## Steam oxidation through a linear pressure ramp

### Problem

A silicon wafer carrying a thin oxide is held at 900 °C. Until $t=0$ it stands in nitrogen, and its oxide contains no dissolved water. At $t=0$ pure steam is admitted at pressure $p_0$. The pressure then rises linearly to $p_1$ during a time $t_r$ and stays at $p_1$ for a hold time $t_h$. At the end of the hold the steam is replaced by nitrogen, and the thickness at that moment is the final thickness $x_f$. Pressures are absolute pressures of steam.

| Quantity | Symbol | Value |
|---|---|---|
| initial oxide thickness | $x_i$ | 20 nm |
| required final thickness | $x_f$ | 600 nm |
| pressure at the start of the ramp | $p_0$ | 1 atm |
| pressure during the hold | $p_1$ | 10 atm |
| ramp time | $t_r$ | 600 s (10 min) |
| linear-parabolic length, assumed | $A$ | 800 nm |
| parabolic constant per unit pressure, assumed | $b$ | 50 nm²/(atm s) |
| solubility of water in the oxide per unit pressure, assumed | $S$ | 3 × 10¹⁹ cm⁻³ atm⁻¹ |
| water molecules consumed per volume of oxide grown, assumed | $N$ | 4.4 × 10²² cm⁻³ |

The four assumed parameters define a model oxide, and the numerical results belong to that model.

(a) Derive the relation between the final thickness and the pressure history.

(b) Find the thickness halfway through the ramp and at its end.

(c) Find the hold time that gives the required thickness.

(d) Find the thickness that results if the hold time is calculated with the ramp counted as time at full pressure, and if it is calculated with the ramp left out.

(e) Run the same pressures in reverse order, with the hold first and a ramp from $p_1$ down to $p_0$ last. Compare the final thickness and the final growth rate with those of the original run.

(f) The derivation in (a) takes the flux of water through the oxide as steady at each moment. Bound the error in $x_f$ that this causes.

### Solution

**(a) The dose law.** The premises are these:

1. Water dissolves as molecules in proportion to the pressure (Henry's law), and the outer surface of the oxide is in equilibrium with the steam, so the concentration there is $C_0=Sp$.
2. Water crosses the oxide by diffusion with diffusivity $D$ and reacts at the silicon interface at the rate $kC_i$ per unit area, where $C_i$ is its concentration at the interface. The reverse reaction and any influence of the hydrogen produced are left out.
3. The temperature is constant, and $D$, $k$, $S$ and $N$ do not depend on pressure or time.
4. At each moment the flux is the same throughout the oxide.

For an oxide of thickness $x$, premise 4 equates the diffusion flux to the reaction flux:

$$
F=\frac{D(C_0-C_i)}{x}=kC_i .
$$

Eliminating $C_i$ gives

$$
F=\frac{C_0}{1/k+x/D}.
$$

Each unit volume of new oxide consumes $N$ molecules, so $N\,dx/dt=F$. With $C_0=Sp(t)$ this becomes

$$
\frac{dx}{dt}=\frac{b\,p(t)}{A+2x},\qquad A=\frac{2D}{k},\qquad b=\frac{2DS}{N}.
$$

The parabolic rate constant is $B=bp$, which follows the pressure, while $A$ is independent of it. The variables separate:

$$
(A+2x)\,dx=b\,p(t)\,dt .
$$

Integration from the initial state to time $t$ yields

$$
x^2+Ax=x_i^2+Ax_i+b\,Q(t),\qquad Q(t)=\int_0^t p(t')\,dt' .
$$

The quantity $Q$ is the pressure-time dose. The positive root of the quadratic is

$$
x(t)=-\frac A2+\sqrt{\left(\frac A2+x_i\right)^2+b\,Q(t)} .
$$

Under the four premises, two histories with equal doses therefore take the same initial oxide to the same thickness. The units agree: $b$ in nm²/(atm s) times $Q$ in atm s gives nm².

**(b) Growth during the ramp.** For $0\le t\le t_r$ the pressure is $p=p_0+(p_1-p_0)t/t_r$, and its integral is

$$
Q(t)=p_0t+\frac{(p_1-p_0)\,t^2}{2t_r}.
$$

Halfway through the ramp, $t=t_r/2$ and

$$
Q\!\left(\frac{t_r}{2}\right)=\frac{p_0t_r}{2}+\frac{(p_1-p_0)t_r}{8}=\frac{(3p_0+p_1)\,t_r}{8}.
$$

This dose is 975 atm s, and the root formula gives a thickness of 74.5 nm.

At the end of the ramp the dose is the mean pressure times the ramp time:

$$
Q_r=\frac{p_0+p_1}{2}\,t_r .
$$

Its value is ½ × (1 atm + 10 atm) × 600 s = 3300 atm s. The product $bQ_r$ is 1.650 × 10⁵ nm², and $(A/2+x_i)^2$ is 1.764 × 10⁵ nm². The thickness at the end of the ramp is therefore 184 nm.

The ramp delivers the same dose as a time $Q_r/p_1$ at full pressure, which is 330 s.

**(c) The hold time.** The dose law, solved for the total dose, reads

$$
Q_f=\frac{x_f^2-x_i^2+A(x_f-x_i)}{b}.
$$

The numerator is 8.236 × 10⁵ nm². Division by 50 nm²/(atm s) gives $Q_f$ = 16472 atm s. The ramp supplies $Q_r$ and the hold supplies $p_1t_h$, so

$$
t_h=\frac{Q_f-Q_r}{p_1}.
$$

This is (16472 atm s − 3300 atm s) / (10 atm) = 1317 s, or 22.0 min. The whole run, ramp included, lasts 32.0 min. At a constant pressure of 1 atm the same dose would take $Q_f/p_0$, which is 275 min.

The run is summarised below.

| Stage | Time (s) | Dose (atm s) | Thickness (nm) |
|---|---|---|---|
| start | 0 | 0 | 20 |
| middle of ramp | 300 | 975 | 74.5 |
| end of ramp | 600 | 3300 | 184 |
| end of hold | 1917 | 16472 | 600 |

**(d) Two wrong ways to count the ramp.** Suppose first that the ramp is counted as time at full pressure. The hold is then set to $Q_f/p_1-t_r$, and the dose actually delivered is

$$
Q_r+p_1\left(\frac{Q_f}{p_1}-t_r\right)=Q_f-\frac{(p_1-p_0)\,t_r}{2}.
$$

The missing dose is 2700 atm s. Putting the reduced dose into the root formula gives a thickness of 530 nm, which is 69.9 nm too thin.

Suppose instead that the ramp is left out of the calculation. The hold is then set to $Q_f/p_1$, and the delivered dose is $Q_f+Q_r$. The thickness becomes 679 nm, which is 79.4 nm too thick.

**(e) The reversed run.** Reversing the order of the pressures leaves their time integral unchanged. The total dose is again $Q_f$, and the final thickness is again 600 nm.

The path to that thickness differs. After 600 s the reversed run has spent all its time at $p_1$ and has received the dose $p_1t_r$. Its oxide is then 290 nm thick, against 184 nm in the original run.

The final growth rates differ as well. From the rate equation,

$$
\left.\frac{dx}{dt}\right|_{f}=\frac{b\,p_f}{A+2x_f},
$$

where $p_f$ is the pressure at the end. The original run ends at $p_1$ with a rate of 0.250 nm/s, and the reversed run ends at $p_0$ with 0.0250 nm/s. Since both runs end at the same thickness, the rates are in the ratio $p_1/p_0$. To first order, a small error in the moment at which steam is replaced changes the thickness in the same ratio.

The oxide thickness $x$ is plotted against time for both runs, with $x_i$ = 20 nm, $A$ = 800 nm, $b$ = 50 nm²/(atm s), pressures between 1 atm and 10 atm, a ramp of 600 s and a hold of 1317 s. The reversed run is ahead at every moment between the start and the end, but its curve flattens during the closing ramp, and the two curves meet at 600 nm with different slopes.

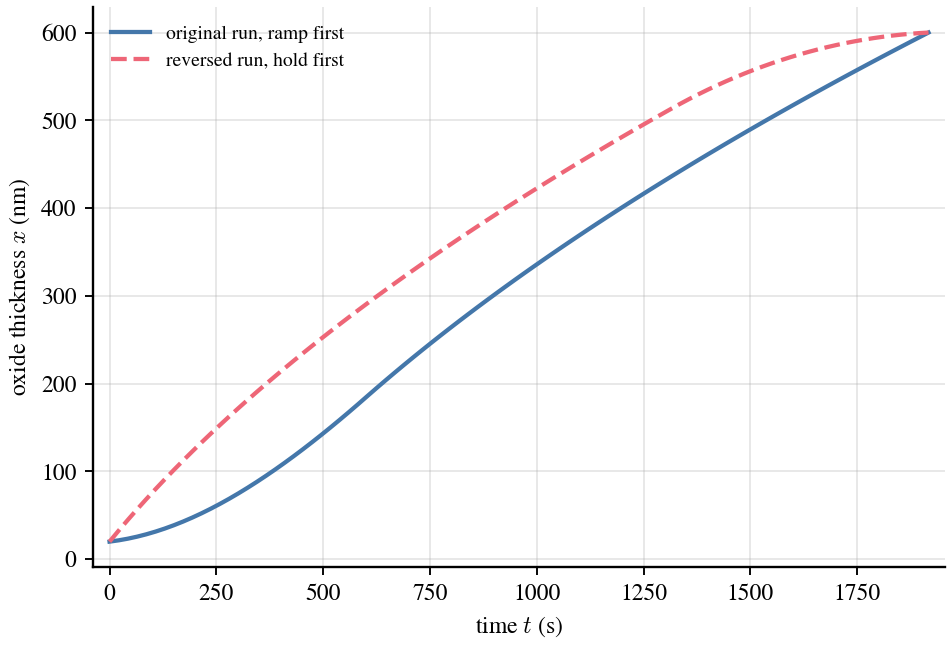

**(f) The error of the steady-flux premise.** Drop premise 4 and keep the other three. Let $y$ be the depth below the outer surface. New oxide forms at $y=x(t)$, so the oxide already present is at rest in this coordinate, and the dissolved water obeys

$$
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial y^2},\qquad 0<y<x(t).
$$

At the interface, arriving water must feed the reaction and also fill the new oxide to the concentration $C_i$:

$$
-D\left.\frac{\partial C}{\partial y}\right|_{x}=(k+\dot x)\,C_i,\qquad N\dot x=kC_i .
$$

Define the moment $M=\int_0^x y\,C\,dy$. Differentiating it, with the moving upper limit included, and integrating by parts twice gives

$$
\dot M=x\dot xC_i+D\left[x\left.\frac{\partial C}{\partial y}\right|_{x}-C_i+C_0\right].
$$

The interface conditions cancel the term $x\dot xC_i$ and leave

$$
\dot M=DSp-N\dot x\left(x+\frac Dk\right).
$$

Multiply by $2/N$ and integrate from $t=0$, where $M=0$ because the initial oxide holds no water:

$$
x^2+Ax+\frac{2M}{N}=x_i^2+Ax_i+bQ .
$$

The dose law thus acquires one extra term, which represents water stored in the oxide. By the maximum principle for the diffusion equation, with an interface that removes water, $0\le C\le Sp_1$. Hence

$$
0\le\frac{2M}{N}\le\sigma x^2,\qquad \sigma=\frac{Sp_1}{N}.
$$

Let $x_*$ be the thickness with storage and $x_f$ the thickness from the dose law at the same dose. Subtracting the two relations gives

$$
(x_f-x_*)(A+x_f+x_*)=\frac{2M}{N}\le\sigma x_*^2 .
$$

The left side is not negative, so $x_*\le x_f$. The function $x_*^2/(A+x_f+x_*)$ increases with $x_*$, and its value at $x_*=x_f$ supplies the bound:

$$
0\le x_f-x_*\le\frac{\sigma x_f^2}{A+2x_f}.
$$

For the model oxide $\sigma$ = 0.00682, and the bound is 1.23 nm. This is less than a tenth of either thickness error found in (d).

**Result.** With the ramp counted by its dose, a hold of 22.0 min at 10 atm gives the required 600 nm, and water storage lowers this thickness by at most 1.23 nm.